Dear colleague,

Once the ionic charge is fixed, a scan of the energy corrugation at five heights above a rocksalt (100) face and one induced dipole moment determine three things: the spacing of the ions, the polarisability of the probing molecule, and its absolute height. I work this out below for SiH₄ on NiO(100) with formal charges, and I follow the errors of the data into each of the three.

### The model and the data

I use SI units. The crystal is a rigid array of unpolarisable point charges filling the half-space $z\le 0$, with $x$ and $y$ along the cubic axes. The ion at $(ma,\,na,\,-la)$, with integers $m,n$ and $l=0,1,2,\dots$, carries the charge $(-1)^{m+n+l}q$. A cation therefore sits at the origin, and $a$ is the nearest-neighbour spacing, half the edge of the cubic cell. Formal charges mean $q=2e$. The potential is zero far above the surface.

I represent SiH₄ by a neutral point with an isotropic, linear polarisability $\alpha$ and no permanent multipole moments, and I quote $\alpha$ as the volume $\alpha/4\pi\varepsilon_0$. Every other interaction of the molecule, with the crystal or with whatever holds it in place, is taken to depend on $z$ alone and to induce no dipole. The values inferred below are the parameters of this model.

The molecule is held at the heights $z_j=z_0+j\Delta$, with $j=-2,\dots,2$. You know the step, $\Delta$ = 0.2 Å, but not the central height $z_0$. At each height the corrugation $W_j$ is the work needed to carry the molecule from above a cation, at $(x,y)=(0,0)$, to above the hollow between four ions, at $(a/2,a/2)$. The following readings are made for the exercise.

| $j$ | Displacement $j\Delta$ (Å) | Corrugation $W_j$ (meV) |
|---|---|---|
| −2 | -0.4 | 28.9 ± 0.9 |
| −1 | -0.2 | 12.4 ± 0.4 |
| 0 | 0 | 5.02 ± 0.15 |
| 1 | 0.2 | 2.17 ± 0.07 |
| 2 | 0.4 | 0.96 ± 0.03 |

A sixth reading, also made for the exercise, is the dipole induced above a cation at the central height: $p_0$ = (0.28 ± 0.01) D, directed away from the surface.

I take the errors of $\ln W_j$ and $\ln p_0$ to be independent and Gaussian with zero mean. Their standard deviations are $r_W$ = 3 % and $r_p$ = 4 %, which to first order are the relative errors of the readings. The step $\Delta$ is taken to be free of error. The unknowns are $a$, $\alpha$ and $z_0$.

### The potential above the surface

The top layer has the period $2a$ in both $x$ and $y$, with four ions in a cell of area $4a^2$. In the Fourier series of its surface charge density, the coefficient of $\exp[i\pi(hx+ky)/a]$ is therefore

$$
\frac{q}{4a^2}\left[1-(-1)^h\right]\left[1-(-1)^k\right].
$$

This equals $q/a^2$ when the integers $h$ and $k$ are both odd, and it vanishes otherwise. Collecting the four sign combinations of $h$ and $k$ gives the density

$$
\rho_{\rm s}(x,y)=\frac{4q}{a^2}\sum_{h,k=1,3,\dots}\cos\frac{h\pi x}{a}\,\cos\frac{k\pi y}{a}. \tag{1}
$$

Each term produces a potential with the same lateral pattern, multiplied by $A\,e^{-G|z|}$. Laplace's equation away from the layer requires

$$
G=G_{hk}=\frac{\pi}{a}\sqrt{h^2+k^2}.
$$

Gauss's law equates the jump of the normal field across the layer to $\rho_{\rm s}/\varepsilon_0$, so $2\varepsilon_0GA=4q/a^2$.

Layer $l$ has the same pattern with the sign $(-1)^l$ and lies a distance $z+la$ below the molecule. The layers thus contribute the geometric series $\sum_l(-1)^le^{-Gla}=1/(1+e^{-Ga})$, and for $z>0$

$$
\phi=\frac{2q}{\varepsilon_0a^2}\sum_{h,k=1,3,\dots}\frac{e^{-G_{hk}z}}{G_{hk}\left(1+e^{-G_{hk}a}\right)}\cos\frac{h\pi x}{a}\,\cos\frac{k\pi y}{a}. \tag{2}
$$

The term that decays most slowly has $h=k=1$. With $\kappa=G_{11}=\sqrt2\,\pi/a$ it reads

$$
\phi=\phi_0\cos\frac{\pi x}{a}\,\cos\frac{\pi y}{a}\;e^{-\kappa z},\qquad
\phi_0=\frac{\sqrt2\,q}{\pi\varepsilon_0a\left(1+e^{-\sqrt2\pi}\right)}. \tag{3}
$$

I invert the data with this leading term, and afterwards I compute how far the remaining terms of (2) move the answer.

### From the potential to your readings

Write $X=\pi x/a$ and $Y=\pi y/a$. The field of (3) is

$$
\mathbf E=-\nabla\phi=\frac{\pi\phi_0}{a}\,e^{-\kappa z}\left(\sin X\cos Y,\;\cos X\sin Y,\;\sqrt2\cos X\cos Y\right).
$$

The squares of the three entries in the bracket add up to $\cos^2X+\cos^2Y$. Above a cation the field points outward and has the magnitude $E_*e^{-\kappa z}$, where

$$
E_*=\kappa\phi_0=\frac{2q}{\varepsilon_0a^2\left(1+e^{-\sqrt2\pi}\right)}. \tag{4}
$$

A dipole $\mathbf p$ induced in the molecule has the energy $p^2/2\alpha-\mathbf p\cdot\mathbf E$. The minimum lies at $\mathbf p=\alpha\mathbf E$, and its value is the induction energy

$$
U=-\tfrac12\alpha E^2=-\tfrac14\alpha E_*^2\left(\cos^2X+\cos^2Y\right)e^{-2\sqrt2\,\pi z/a}. \tag{5}
$$

This energy is equally low above cations and anions, and it vanishes above the hollow. The interactions that depend on $z$ alone cancel between two points at the same height, so your two observables are

$$
W(z)=\tfrac12\alpha E_*^2\,e^{-2\kappa z},\qquad p(z)=\alpha E_*\,e^{-\kappa z}. \tag{6}
$$

### The inversion

By (6), the logarithms $y_j=\ln(W_j/1\,\mathrm{meV})$ lie, apart from their errors, on the straight line

$$
y_j=b-\lambda\,j\Delta,\qquad \lambda=2\kappa,\qquad b=\ln\frac{W(z_0)}{1\,\mathrm{meV}}.
$$

The scan thus yields two numbers. The slope fixes $a$, and the intercept then fixes the product $\alpha e^{-2\kappa z_0}$. Doubling $\alpha$ while raising $z_0$ by $(\ln2)/2\kappa$ leaves every $W_j$ unchanged, so the scan cannot separate polarisability from height. The dipole separates them because it is linear in the field, whereas the corrugation is quadratic.

The five $y_j$ have equal errors, so I minimise the unweighted sum $\sum_j(y_j-b+\lambda j\Delta)^2$. Since $\sum_jj=0$ and $\sum_jj^2=10$, the two normal equations decouple:

$$
b=\frac15\sum_jy_j,\qquad \lambda=-\frac{1}{10\Delta}\sum_jj\,y_j. \tag{7}
$$

The fitted corrugation at the central height, $\bar W=e^b$ meV, is the geometric mean of the five readings. Your data give $\bar W$ = 5.19 meV and $\lambda$ = 4.28 Å⁻¹. The minimised sum divided by $r_W^2$ is $\chi^2$ = 2.4. For five Gaussian data and two linear parameters, $\chi^2$ has the mean 3 and the standard deviation $\sqrt6$, so the readings are consistent with a single exponential.

Let $E_0$ be the field above a cation at $z_0$. The relations $\bar W=\alpha E_0^2/2$ and $p_0=\alpha E_0$ can be solved for $\alpha$ and $E_0$, and $E_0=E_*e^{-\kappa z_0}$ then gives the height:

$$
a=\frac{2\sqrt2\,\pi}{\lambda},\qquad
\alpha=\frac{p_0^2}{2\bar W},\qquad
E_0=\frac{2\bar W}{p_0},\qquad
z_0=\frac1\kappa\ln\frac{E_*}{E_0}. \tag{8}
$$

The slope gives $a$ = 2.078 Å, and hence $\phi_0$ = 77.5 V and $E_*$ = 166 V/Å. The dipole and the intercept give $E_0$ = 0.178 V/Å and a polarisability volume of 4.72 Å³. The ratio of the two fields places the molecule at $z_0$ = 3.198 Å above the plane of the surface ions.

The polarisability volume that each observable in (6) requires is plotted on a logarithmic axis against a trial value of $z_0$, with $q=2e$ and $a$ held at 2.078 Å. The scan allows any point on the line $\alpha\propto e^{2\kappa z_0}$ and the dipole any point on the line $\alpha\propto e^{\kappa z_0}$, so only their crossing satisfies both. Raising or lowering the dipole by its standard error of 4 % slides the crossing along the line of the scan, and $\alpha$ and $z_0$ rise or fall together.

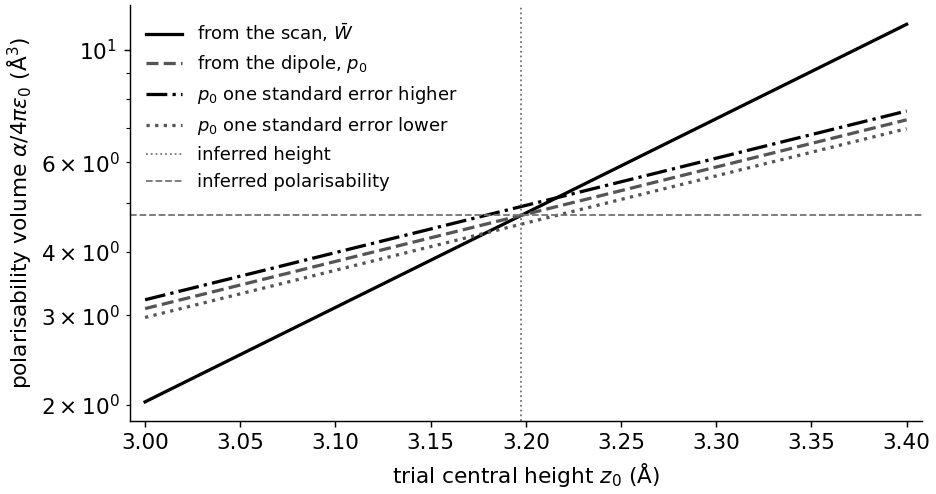

### How the errors carry through

The estimates (7) are linear in the independent $y_j$. Their variances are therefore $r_W^2$ times the sums of the squared coefficients:

$$
\sigma_b^2=\frac{r_W^2}{5},\qquad \sigma_\lambda^2=\frac{r_W^2}{10\Delta^2}. \tag{9}
$$

Their covariance is proportional to $\sum_jj$ and vanishes. The dipole is a separate reading, so $b$, $\lambda$ and $\ln p_0$ are three uncorrelated quantities. Numerically, $\sigma_b$ = 1.34 % and $\sigma_\lambda/\lambda$ = 1.11 %.

I now vary (8) to first order. The spacing enters the height twice, through the prefactor $1/\kappa\propto a$ and through $E_*\propto a^{-2}$ inside the logarithm, so that $a\,\partial z_0/\partial a=z_0-2/\kappa$. This gives

$$
\begin{aligned}
\frac{\delta a}{a}&=-\frac{\delta\lambda}{\lambda},\\
\delta\ln\alpha&=2\,\delta\ln p_0-\delta b,\\
\delta z_0&=-\left(z_0-\frac2\kappa\right)\frac{\delta\lambda}{\lambda}+\frac{\delta\ln p_0-\delta b}{\kappa}.
\end{aligned} \tag{10}
$$

On squaring and averaging, the cross terms drop out:

$$
\begin{aligned}
\frac{\sigma_a}{a}&=\frac{\sigma_\lambda}{\lambda},\\
\left(\frac{\sigma_\alpha}{\alpha}\right)^2&=4r_p^2+\frac{r_W^2}{5},\\
\sigma_{z_0}^2&=\left(z_0-\frac2\kappa\right)^2\frac{\sigma_\lambda^2}{\lambda^2}+\frac{r_p^2+r_W^2/5}{\kappa^2}.
\end{aligned} \tag{11}
$$

The three parameters, with their standard errors, are these:

| Parameter | Inferred value | Relative error |
|---|---|---|
| Spacing $a$ | (2.078 ± 0.023) Å | 1.1 % |
| Polarisability volume $\alpha/4\pi\varepsilon_0$ | (4.72 ± 0.38) Å³ | 8.1 % |
| Height $z_0$ | (3.198 ± 0.032) Å | 1.0 % |

The polarisability inherits twice the relative error of the dipole. In the height, the same relative error is multiplied by the decay length $1/\kappa$ = 0.468 Å, which is why the height has the smaller relative error of the two.

These two results share the readings, so their errors are correlated. Averaging the product of the last two lines of (10) gives

$$
\operatorname{cov}(\ln\alpha,z_0)=\frac{2r_p^2+r_W^2/5}{\kappa}, \tag{12}
$$

and the correlation coefficient is 0.61. The sign is positive because a dipole reading that is too high makes the molecule appear both more polarisable and farther out, in a weaker field.

### A test of the exponent

The compiled cubic lattice constant of NiO is 4.171 Å (listed by Liu, 2019), which corresponds to a spacing of 2.0855 Å. It did not enter the fit, and the inferred spacing differs from it by 0.33 of a standard error. An energy linear in the potential would instead fall as $e^{-\kappa z}$, and the same slope would then imply a spacing of (1.04 ± 0.01) Å. Your readings and the compiled value together thus select the doubled exponent of (5).

You may now fix $a$ at the compiled spacing and treat it as free of error. Because the normal equations decouple, $b$ and $\alpha$ keep their values. The slope term, which supplied 62 % of the variance of the height, disappears from (11), and the height becomes (3.206 ± 0.020) Å.

### Errors that repeated readings do not reduce

**The higher harmonics.** Every term of (2) contains two cosines that vanish at the hollow. Each component of its gradient retains at least one of them, so the field at the hollow is zero for the full series. Above a cation the full field is normal to the surface and equals $E_*e^{-\kappa z}[1+\eta(z)]$, with

$$
\eta(z)=\sum_{(h,k)\ne(1,1)}\frac{1+e^{-\kappa a}}{1+e^{-G_{hk}a}}\;e^{-(G_{hk}-\kappa)z}. \tag{13}
$$

The sum runs over positive odd $h$ and $k$, and each of its terms is positive and falls with height. With the fitted parameters and $h,k\le9$, it is 0.13 % at your lowest height and 0.015 % at your highest.

The harmonics add $2\ln[1+\eta(z_j)]$ to $y_j$ and $\ln[1+\eta(z_0)]$ to $\ln p_0$. Passing these additions through (7) and (10) gives the bias of the leading-term analysis: −0.0013 Å in $a$, −0.026 % in $\alpha$, and −0.0017 Å in $z_0$. Each is below a tenth of the corresponding standard error in the table, which justifies the use of (3) for these data.

**The energy scale.** Suppose that all five corrugations read too high by a common factor $1+g$. Then $b$ rises by $\ln(1+g)$, while $\lambda$ and $\chi^2$ stay the same, so the fit gives no sign of the fault. By (8), the inferred $\alpha$ is divided by $1+g$ and the inferred height falls by $\ln(1+g)/\kappa$. For $g$ = 5 %, the polarisability comes out low by 4.8 % and the height by 0.023 Å.

**The ionic charge.** The potential (3) contains charge and height in the single combination $qe^{-\kappa z}$. Replacing $q$ by $fq$, with $f>0$, and $z_0$ by $z_0+(\ln f)/\kappa$ therefore reproduces all six readings. The inferred $a$ and $\alpha$ do not depend on the choice of formal charges, but the height does. Taking $q=e$ instead of $2e$ lowers it by 0.32 Å, which is 10 times its standard error in the table. You should therefore report $z_0$ together with the charge used to obtain it.

### Which reading to improve

The dipole supplies 97 % of the variance of $\ln\alpha$, so a more precise energy scan would remove at most the remaining 3 %. By (11), a target relative error $r_\alpha>r_W/\sqrt5$ is reached with the present scan when

$$
r_p\le\tfrac12\sqrt{r_\alpha^2-r_W^2/5}.
$$

To obtain the polarisability to 2 %, you need to measure the induced dipole at the central height to 0.74 %.